\section*{Question}

Two identical molecules A and B form a model herringbone pair in an organic semiconductor film. Their transition dipoles $\boldsymbol\mu_A,\boldsymbol\mu_B$ have equal length and enclose an acute angle. Light polarised along $\boldsymbol\mu_A+\boldsymbol\mu_B$ ($+$) and along $\boldsymbol\mu_A-\boldsymbol\mu_B$ ($-$) gives the following line positions, made for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{lcc}
Polarisation & Lower line (eV) & Upper line (eV)\\ \hline
$+$ & $E_1=1.969$ & $E_2=2.641$\\
$-$ & $E_3=1.980$ & $E_4=2.610$
\end{tabular}
\end{center}

In the $+$ spectrum the ratio of dipole strengths, upper to lower, is $r=0.064$. The standard errors are $\sigma_E=1$ meV for each energy and $\sigma_r=0.002$, all independent. It is also given that $|t_e|>|t_h|$. Find the Frenkel energy $E_S$, the charge-transfer energy $E_{CT}$, the Coulomb coupling $J_C$ and the transfer integrals $t_e,t_h$, with their errors. Is the pair a null aggregate?

\section*{Solution}

\textbf{(a) Model.} The orthonormal singlet basis consists of the local excitations $|A\rangle,|B\rangle$ and the charge-transfer states $|C_1\rangle$ (hole on A, electron on B) and $|C_2\rangle$ (the reverse). Vibrations are left out, and the pair is symmetric under interchange of A and B. Moving the electron has matrix element $t_e$, and moving the hole has $t_h$:
\begin{equation}
\langle C_1|H|A\rangle=\langle C_2|H|B\rangle=t_e,\qquad
\langle C_1|H|B\rangle=\langle C_2|H|A\rangle=t_h .
\end{equation}
The states $C_1$ and $C_2$ are not coupled to each other and have no transition dipole from the ground state. The combinations $(|A\rangle\pm|B\rangle)/\sqrt2$ and $(|C_1\rangle\pm|C_2\rangle)/\sqrt2$ split $H$ into two blocks, one for each polarisation:
\begin{equation}
H_\pm=\begin{pmatrix}E_S\pm J_C & t_e\pm t_h\\ t_e\pm t_h & E_{CT}\end{pmatrix}.
\end{equation}

\textbf{(b) Inversion.} The trace of each block is the sum of its two line energies. The difference of the traces gives
\begin{equation}
J_C=\tfrac12(E_1+E_2-E_3-E_4)=10.0\ \text{meV}.
\end{equation}
Strength comes from the Frenkel component alone, so the lower and upper $+$ states have Frenkel weights $1/(1+r)$ and $r/(1+r)$. The spectral expansion of $H_+$ then yields
\begin{equation}
E_{CT}=\frac{E_2+rE_1}{1+r},\qquad
u\equiv|t_e+t_h|=\frac{\sqrt r\,(E_2-E_1)}{1+r}.
\end{equation}
The two traces together give $E_S=\tfrac12(E_1+E_2+E_3+E_4)-E_{CT}$. Evaluating $\det(H_--E_{CT})=-(t_e-t_h)^2$ with the eigenvalues $E_3,E_4$ gives
\begin{equation}
v\equiv|t_e-t_h|=\sqrt{pq},\qquad p=E_4-E_{CT},\quad q=E_{CT}-E_3 .
\end{equation}
Reversing the signs of both charge-transfer states reverses both transfer integrals, so $t_e+t_h>0$ may be chosen. With $|t_e|>|t_h|$ it follows that $t_e=(u+v)/2$ and $t_h=(u-v)/2$. The spectra depend on $t_e$ and $t_h$ only through $u$ and $v$, so without the given inequality $t_e$ and $t_h$ could be interchanged.

\textbf{(c) Errors.} To first order, $\sigma_X^2=\sigma_E^2\sum_i(\partial X/\partial E_i)^2+\sigma_r^2(\partial X/\partial r)^2$. This gives $\sigma(J_C)=\sigma_E$ and
\begin{equation}
\sigma^2(E_{CT})=\sigma^2(E_S)=\sigma_E^2\frac{1+r^2}{(1+r)^2}+\sigma_r^2\frac{(E_2-E_1)^2}{(1+r)^4}.
\end{equation}
With derivatives in the order $(E_1,E_2,E_3,E_4,r)$,
\begin{align}
\nabla u&=\left(-\frac{\sqrt r}{1+r},\ \frac{\sqrt r}{1+r},\ 0,\ 0,\ \frac{(1-r)(E_2-E_1)}{2\sqrt r(1+r)^2}\right),\\
\nabla v&=\frac1{2v}\left(-\frac{r(q-p)}{1+r},\ -\frac{q-p}{1+r},\ -p,\ q,\ \frac{(q-p)(E_2-E_1)}{(1+r)^2}\right).
\end{align}
Since $u$ and $v$ share data, their gradients are combined before squaring: $\nabla t_e=(\nabla u+\nabla v)/2$ and $\nabla t_h=(\nabla u-\nabla v)/2$. The results are

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error (meV)\\ \hline
$E_S$ & 1.999 eV & 1.5\\
$E_{CT}$ & 2.601 eV & 1.5\\
$J_C$ & 10.0 meV & 1.0\\
$t_e$ & 118.1 meV & 4.4\\
$t_h$ & 41.7 meV & 3.1
\end{tabular}
\end{center}

Diagonalising $H$ with these values returns the four line energies.

\textbf{(d) Superexchange.} Half the Davydov splitting of the lower lines is the total coupling $J=(E_1-E_3)/2$. Subtracting $J_C$ leaves the charge-transfer part:
\begin{equation}
J_{CT}=J-J_C=\tfrac12(E_4-E_2)=-15.5\pm0.7\ \text{meV}.
\end{equation}
Let $\Delta=E_{CT}-E_S$. For $|t_e|,|t_h|\ll\Delta$, with $J_C$ counted as second order, the lower roots of $H_\pm$ are
\begin{equation}
E_\pm\simeq E_S\pm J_C-\frac{(t_e\pm t_h)^2}{\Delta},\qquad\text{so}\qquad J_{CT}\simeq-\frac{2t_et_h}{\Delta}.
\end{equation}
The inferred parameters give -16.4 meV from this formula.

\textbf{(e) Null test.} The total is $J=-5.5\pm0.7$ meV. Its error is smaller than that of $J_C$ because the errors of $J_C$ and $J_{CT}$ have covariance $-\sigma_E^2/2$. As $|J|$ is 7.8 standard errors, the pair is not null: superexchange outweighs the Coulomb coupling.

How much smaller would $t_h$ have to be for the pair to be null? The total coupling $J$ is plotted against $t_h$, from the exact lower roots of $H_\pm$ and from the second-order formula, with $t_e=118.1$ meV, $J_C=10.0$ meV and $\Delta=601$ meV held fixed. The second-order line crosses zero at $t_h=25.4$ meV and the exact curve close by, both well below the inferred 41.7 meV, where $J$ is negative.

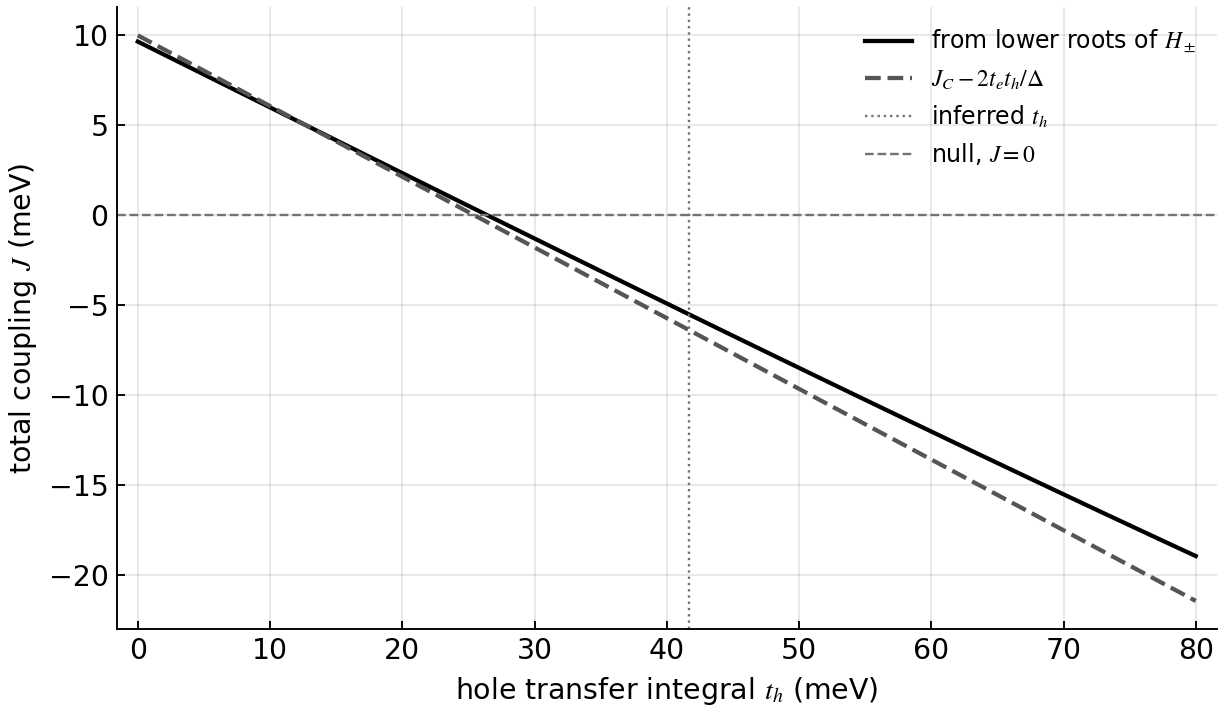

In a stack of spacing $a$ with parallel dipoles and these nearest-neighbour parameters, each excitation reaches charge-transfer states on both sides. To the same order,
\begin{equation}
E(k)=E_S-\frac{2(t_e^2+t_h^2)}{\Delta}+2\left(J_C-\frac{2t_et_h}{\Delta}\right)\cos ka .
\end{equation}
The bright state $k=0$ lies at the bottom of the band (J-type) if the bracket is negative and at the top (H-type) if it is positive. The sign of $t_et_h$ fixes the sign of $J_{CT}$, while the sum $J_C+J_{CT}$ fixes the type. Here the bracket is -6.4 meV, hence J-type. A null stack requires $J_C=2t_et_h/\Delta$: the band is then flat to this order, at the Frenkel energy lowered by $2(t_e^2+t_h^2)/\Delta$.